# Solution key: vacancy fraction in a model of fcc Ni

## Question

A crystal of fcc Ni is described by the one-sublattice model (Ni,Va). Let $y$ be the site fraction of vacancies, with $0<y<1$. Per mole of sites,

$$G_m=(1-y)G_\mathrm{Ni}+yG_\mathrm{Va}+RT\left[y\ln y+(1-y)\ln(1-y)\right]+y(1-y)L .$$

The parameters $G_\mathrm{Ni}$, $G_\mathrm{Va}$ and $L$ do not depend on $y$. Temperature, pressure and the amount of Ni are fixed, while the number of sites is free. Take $T=$ 1500 K and an assumed interaction parameter $L=$ 150 kJ/mol.

(a) Find a lower bound on $G_\mathrm{Va}$ that makes the equilibrium vacancy fraction unique for every real $L$.

(b) Compare $G_\mathrm{Va}=0$ with $G_\mathrm{Va}=$ 0.2 $RT$, and give the equilibrium $y$.

## An attempt that is wrong

**The following answer is incorrect.**

1. An empty lattice contains no atoms, so its energy is zero: $G_\mathrm{Va}=0$.
2. Vacancies are not conserved, so their chemical potential vanishes at equilibrium: $RT\ln y+L(1-y)^2=0$.
3. At $y=1$ both terms are zero, whatever the value of $L$.
4. The equilibrium vacancy fraction is therefore $y=1$, and no bound on $G_\mathrm{Va}$ is needed.

**Wrong answer: $y=1$.**

## The symptom

The answer describes a crystal without atoms, although the amount of Ni is fixed. With $n$ moles of Ni, the number of moles of sites is $n/(1-y)$, which diverges as $y\to1$.

The quantity to be minimised is the Gibbs energy per mole of atoms,

$$\Phi(y)=\frac{G_m}{1-y}=G_\mathrm{Ni}+\frac{y\,G_\mathrm{Va}}{1-y}+RT\left[\frac{y\ln y}{1-y}+\ln(1-y)\right]+yL .$$

Put $G_\mathrm{Va}=0$ and let $y\to1$. Then $y\ln y/(1-y)\to-1$ and $yL\to L$, but $\ln(1-y)\to-\infty$. Hence $\Phi\to-\infty$: the model has no state of lowest Gibbs energy. Striking out the root $y=1$ by hand does not cure this.

## The faulty line

The fault is in line 1. $G_\mathrm{Va}$ is the Gibbs energy that the model assigns to a mole of empty sites. If it is zero, the term $yG_\mathrm{Va}/(1-y)$ is missing from $\Phi$. The remaining term $yL$ stays bounded, so it cannot offset the unbounded gain in mixing entropy when empty sites are added without limit. If $G_\mathrm{Va}>0$, the term $yG_\mathrm{Va}/(1-y)$ diverges as $1/(1-y)$, faster than $\ln(1-y)$, so $\Phi\to+\infty$ as $y\to1$.

## Corrected solution

### Equilibrium condition

Differentiating $\Phi$ at fixed $T$ gives

$$\frac{d\Phi}{dy}=\frac{G_\mathrm{Va}+RT\ln y+L(1-y)^2}{(1-y)^2}.$$

The numerator is the chemical potential of vacancies, and it must vanish. With $g=G_\mathrm{Va}/RT$ and $\lambda=L/RT$, the condition is

$$f(y)=g+\ln y+\lambda(1-y)^2=0 .$$

### Existence

As $y\to0$, $f\to-\infty$; as $y\to1$, $f\to g$. For $g>0$ there is therefore at least one root between 0 and 1.

### Uniqueness

The slope is

$$f'(y)=\frac{1-2\lambda y(1-y)}{y}.$$

**Case $\lambda\le2$.** Since $y(1-y)\le1/4$, the slope is nowhere negative and vanishes at one point at most. Thus $f$ increases strictly and has one root.

**Case $\lambda>2$.** The slope vanishes at

$$y_{1,2}=\frac12\left(1\mp\sqrt{1-\frac{2}{\lambda}}\right),\qquad y_1<\frac12<y_2 .$$

The function rises up to $y_1$, falls to $y_2$ and rises again. A second root is excluded if $f(y_2)>0$. At $y_2$ we have $\lambda=1/[2y_2(1-y_2)]$, so

$$f(y_2)=g+h(y_2),\qquad h(y)=\ln y+\frac{1-y}{2y},\qquad h'(y)=\frac{2y-1}{2y^2}.$$

For $y>1/2$, $h$ increases, so $h(y_2)>h(1/2)=\frac12-\ln2$. Therefore $f(y_2)>0$ for every $\lambda>2$ if

$$\boxed{G_\mathrm{Va}>\left(\ln2-\tfrac12\right)RT}$$

The coefficient is 0.1931. Under this condition the single root is a minimum of $\Phi$, because $f$, and with it $d\Phi/dy$, passes from negative to positive there.

### The bound cannot be lowered

Let $0<g<\ln2-\frac12$. Between $y=1/2$ and $y=1$, $h$ rises continuously from $\frac12-\ln2$ to 0, so it equals $-g$ at some point $y_2$. Choosing $\lambda=1/[2y_2(1-y_2)]$ makes $f(y_2)=0$. Since $f(y_1)>f(y_2)=0$, there is another root below $y_1$.

For example, $g=$ 0.1 and $\lambda=$ 3.08 give roots at $y=$ 0.0593 and $y=$ 0.796.

The horizontal line at the bound crosses each curve only once, whereas a lower line can meet a curve with $\lambda>2$ at more than one vacancy fraction. The curves show the equilibrium condition solved for $g$, $g=-\ln y-\lambda(1-y)^2$, with $\lambda$ held at 2, 2.5 and 3.08.

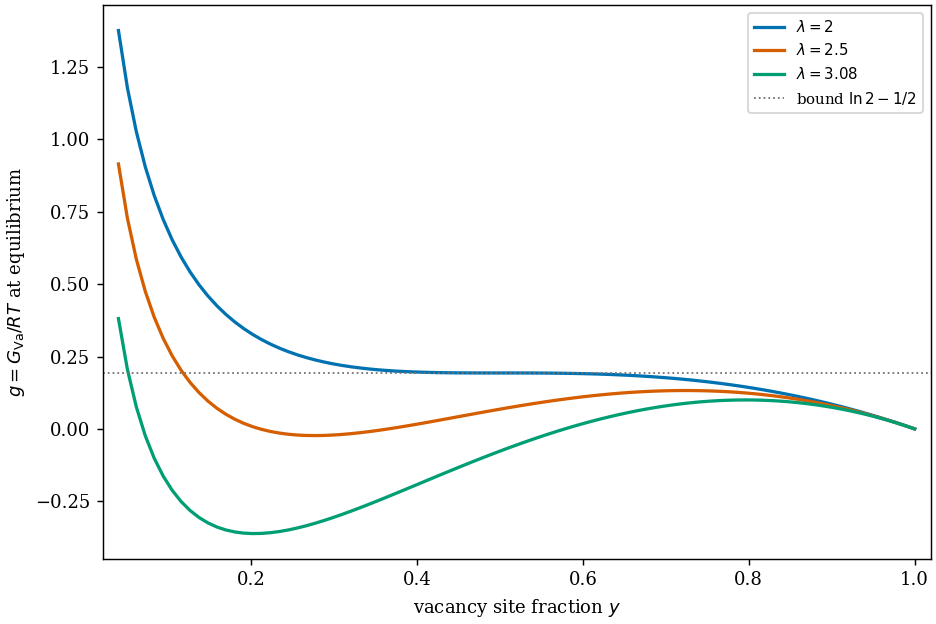

### Dilute limit

Rearranging $f(y)=0$ without approximation gives

$$y=\exp\left(-\frac{G_\mathrm{Va}+L}{RT}\right)\exp\left[\lambda y(2-y)\right].$$

When $y\to0$ and $\lambda y\to0$, the second factor tends to 1, so

$$y\simeq\exp\left(-\frac{G_\mathrm{Va}+L}{RT}\right).$$

### Numbers for the Ni model

Here $RT=$ 12.47 kJ/mol and $\lambda=$ 12.03. The bound is 2.409 kJ/mol, and the choice $g=$ 0.2 gives $G_\mathrm{Va}=$ 2.494 kJ/mol, which lies above it.

| $G_\mathrm{Va}$ | $f(y_2)$ | Roots $y$ |
|---|---|---|
| 0 | −0.0217 | 5.98 × 10⁻⁶; 0.913; 1 |
| 0.2 $RT$ | 0.178 | 4.90 × 10⁻⁶ |

For $G_\mathrm{Va}=0$, the smallest root is a local minimum of $\Phi$ and the middle root a local maximum. Beyond the middle root $\Phi$ falls without bound towards the empty lattice. For $G_\mathrm{Va}=$ 0.2 $RT$ one root remains, and it is the global minimum.

**Correct answer: $y=$ 4.90 × 10⁻⁶** for the model with the assumed $L$. The dilute formula gives 4.90 × 10⁻⁶; the full root is larger by a relative amount of 1.2 × 10⁻⁴.

## Size of the error

The wrong answer $y=1$ exceeds the correct vacancy fraction by a factor of 2.04 × 10⁵, or 5.3 orders of magnitude.

Choosing the smallest root while keeping $G_\mathrm{Va}=0$ would still leave an error at the same $L$: that root is 1.22 times the correct fraction. In the dilute limit this ratio is $\exp(G_\mathrm{Va}/RT)$, evaluated with the corrected $G_\mathrm{Va}$.